Pi model of an open wire load from three admittance moments

An inverter drives a metal line whose far end is open. Three numbers taken from the line's input admittance fix a load of two capacitors and one resistor. A ladder with two equal sections shows the reduction in closed form, and adding sections then leads to the uniform line.

1. Circuit and conventions

The line has total resistance R and total capacitance C to ground. Inductance and leakage are set to zero, and all elements are linear. The input admittance Y(s) is the Laplace transform of the current into the line divided by that of the input voltage, with the line initially uncharged. Its expansion at small s is

Y(s) = y₁s + y₂s² + y₃s³ + y₄s⁴ + …

The coefficients yₙ are called moments here. There is no constant term, because an open line without leakage draws no direct current.

The pi circuit has a capacitor C_near at the inverter output, a resistor R_π, and a capacitor C_far behind that resistor. Its admittance is

Y_π(s) = sC_near + sC_far/(1 + sR_πC_far).

2. Three moments fix the three elements

Expanding the fraction as a geometric series gives

y₁ = C_near + C_far
y₂ = −R_πC_far²
y₃ = R_π²C_far³.

The ratio y₂²/y₃ removes the resistance and leaves C_far. The other two elements follow from y₁ and y₂:

C_far = y₂²/y₃
C_near = y₁ − y₂²/y₃
R_π = −y₃²/y₂³.

The solution is unique when y₂ and y₃ are nonzero. The minus sign makes R_π positive, since y₂ is negative.

These elements are physical for every tree of positive resistors with positive capacitors to ground, provided some capacitor sits behind a resistor. Let Rᵢⱼ be the resistance shared by the paths from the input to nodes i and j. The current into capacitor j flows through its whole path, so the node voltages obey

Vᵢ = V_in − s Σⱼ RᵢⱼCⱼVⱼ.

To first order in s, Vᵢ = V_in(1 − svᵢ), with the delay vᵢ = Σⱼ RᵢⱼCⱼ. Inserting this once more, summing the capacitor currents and using Rᵢⱼ = Rⱼᵢ gives

y₁ = Σ Cᵢ, y₂ = −Σ Cᵢvᵢ, y₃ = Σ Cᵢvᵢ².

Hence y₂ < 0 and y₃ > 0. The Cauchy–Schwarz inequality gives y₂² ≤ y₁y₃, so C_near cannot be negative.

3. The smallest ladder with a real reduction

Divide the line into equal sections, each with its resistance in the middle and half of its capacitance at either end. One section is already a pi circuit, with capacitors C/2 and C/2 and resistor R. Two sections are therefore the smallest number for which the reduction removes something.

The two-section ladder has C/4 at the input, then R/2, then C/2 at the middle node, then R/2, then C/4 at the open end. Write x = sRC. Combining the elements from the open end towards the input gives

RY = x(x + 8)(x + 16)/[4(x² + 16x + 32)].

The delays check the expansion. The first resistor charges 3C/4, so the middle node has v = 3RC/8. The second resistor charges C/4 and adds RC/8, so the end node has v = RC/2. The input node has v = 0. The sums of section 2 become

y₁ = C
y₂ = −(C/2)(3RC/8) − (C/4)(RC/2) = −5RC²/16
y₃ = (C/2)(3RC/8)² + (C/4)(RC/2)² = 17R²C³/128.

The matching pi circuit is

C_far = 25C/34, C_near = 9C/34, R_π = 289R/500.

The two capacitors add up to C. The resistor is smaller than R, because part of the charge stops at the middle node and does not cross the second resistor.

4. Numbers for a model line

Take a model line with an assumed resistance of 2000 ohm and an assumed capacitance of 20 fF. The product RC is 40 ps. For two sections the pi elements are

C_near = 5.29 fF
C_far = 14.7 fF
R_π = 1156 ohm.

These values belong to the model line, since both of its parameters are assumed.

5. What is matched and what is not

The denominator x² + 16x + 32 vanishes at x = −8 ± 4√2. The ladder therefore has two relaxation times,

τ₁ = (2 + √2)RC/8 and τ₂ = (2 − √2)RC/8,

which are 17.1 ps and 2.93 ps for the model line. The pi circuit has the single time

τ_π = R_πC_far = 17RC/40,

or 17 ps. It lies between the two, close to the slow one.

Partial fractions show why. The ladder admittance is

Y = sC/4 + sG₁/(1 + sτ₁) + sG₂/(1 + sτ₂),

with G₁ = (3 + 2√2)C/8 and G₂ = (3 − 2√2)C/8. The slow branch holds 14.6 fF and the fast branch 0.429 fF, so the slow branch dominates the higher moments.

The first unmatched coefficient measures the difference. The ladder has y₄ = −29R³C⁴/512, while the pi circuit has −R_π³C_far⁴. With the elements of section 3 their ratio, pi to ladder, is 289/290. The two circuits thus agree through s³ and differ from s⁴ onward.

6. The load during an inverter transition

Let the inverter output rise linearly from 0 to V during a time t_r = 20 ps, starting with an uncharged line. A branch sG/(1 + sτ) then draws the current (V/t_r)G(1 − e^(−t/τ)), and a capacitor at the input draws a constant current. Integrating to t_r and dividing the charge by V defines the effective capacitance of the transition:

C_eff = C − Σ G(τ/t_r)(1 − e^(−t_r/τ)).

The sum runs over the branches that contain a resistor. For the ladder these are the two branches of section 5. For the pi circuit there is one, with G = C_far and τ = τ_π.

The ladder gives C_eff = 11.354 fF and the pi circuit gives 11.355 fF. The relative difference is 4.2 × 10⁻⁵. Both values are below the total capacitance of 20 fF, because the charge behind the resistance lags the input voltage. A single capacitor C in place of the line would overstate the charge delivered during this ramp by a factor of 1.76.

7. From two sections to the uniform line

Now use N equal sections. Resistor k charges a capacitance (N − k + 1/2)C/N, and its resistance is R/N. Adding the delays from the input to node k gives

v_k = RC(k/N − k²/(2N²)).

Nodes 1 to N − 1 carry C/N each, and the last node carries C/(2N). The sums of section 2 are then

y₁ = C
y₂ = −RC²(4N² − 1)/(12N²)
y₃ = R²C³(16N⁴ − 1)/(120N⁴).

Since 16N⁴ − 1 = (4N² − 1)(4N² + 1), the pi elements simplify to

C_far = (5C/6)(4N² − 1)/(4N² + 1)
C_near = C − C_far
R_π = (3R/25)(4N² + 1)²/[N²(4N² − 1)].

Setting N = 1 returns C/2, C/2 and R. Setting N = 2 returns the elements of section 3. As N grows without bound, the elements of the uniform open line appear:

C_far = 5C/6, C_near = C/6, R_π = 12R/25.

For the model line the sequence is as follows.

Sections | C_near (fF) | C_far (fF) | R_π (ohm)
1 | 10 | 10 | 2000
2 | 5.29 | 14.7 | 1156
4 | 3.85 | 16.2 | 1010
Uniform line | 3.33 | 16.7 | 960

The differential equations of the line confirm the limit. With position ξ running from 0 at the inverter to 1 at the open end, the voltage V and current I obey dV/dξ = −RI and dI/dξ = −sCV. The condition I = 0 at ξ = 1 selects V proportional to cosh[(1 − ξ)√x], so

Y = (√x/R) tanh √x = (1/R)(x − x²/3 + 2x³/15 − 17x⁴/315 + …).

The first three coefficients are the limits of the ladder moments. Inserted into the formulas of section 2, they give 5C/6, C/6 and 12R/25 again.

The fourth coefficient of this pi circuit is −4R³C⁴/75, against −17R³C⁴/315 for the line. The ratio is 84/85, further from 1 than the 289/290 of the two-section ladder.

The same ramp tests the uniform line. The expansion of tanh √x in its poles gives branches with τₙ = RC/λₙ and Gₙ = 2C/λₙ, where λₙ = (n − 1/2)²π² and n = 1, 2, 3, … Summing them gives C_eff = 10.493 fF for the line. Its pi circuit, with τ_π = 2RC/5, gives 10.487 fF, a relative difference of 6.3 × 10⁻⁴.

Towards short ramps the effective capacitance of the pi circuit levels off near C_near = 3.33 fF, while that of the uniform line keeps falling. Both are plotted against the ramp time t_r, with R = 2000 ohm and C = 20 fF held fixed. For long ramps the two curves run together and approach the total capacitance C.

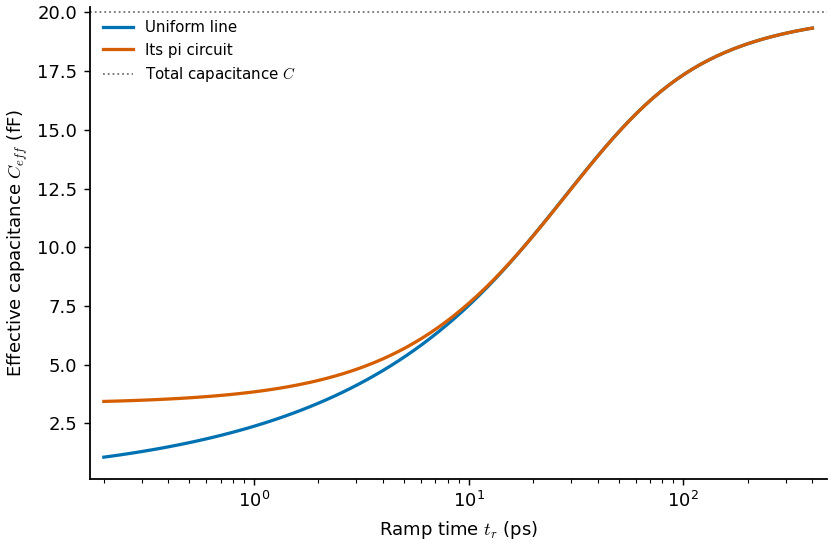

The two-section ladder and the uniform line thus obey the same matching formulas but have different pi elements. The formulas preserve the first three moments of whichever load is supplied, and the values 5C/6, C/6 and 12R/25 belong to the uniform open line.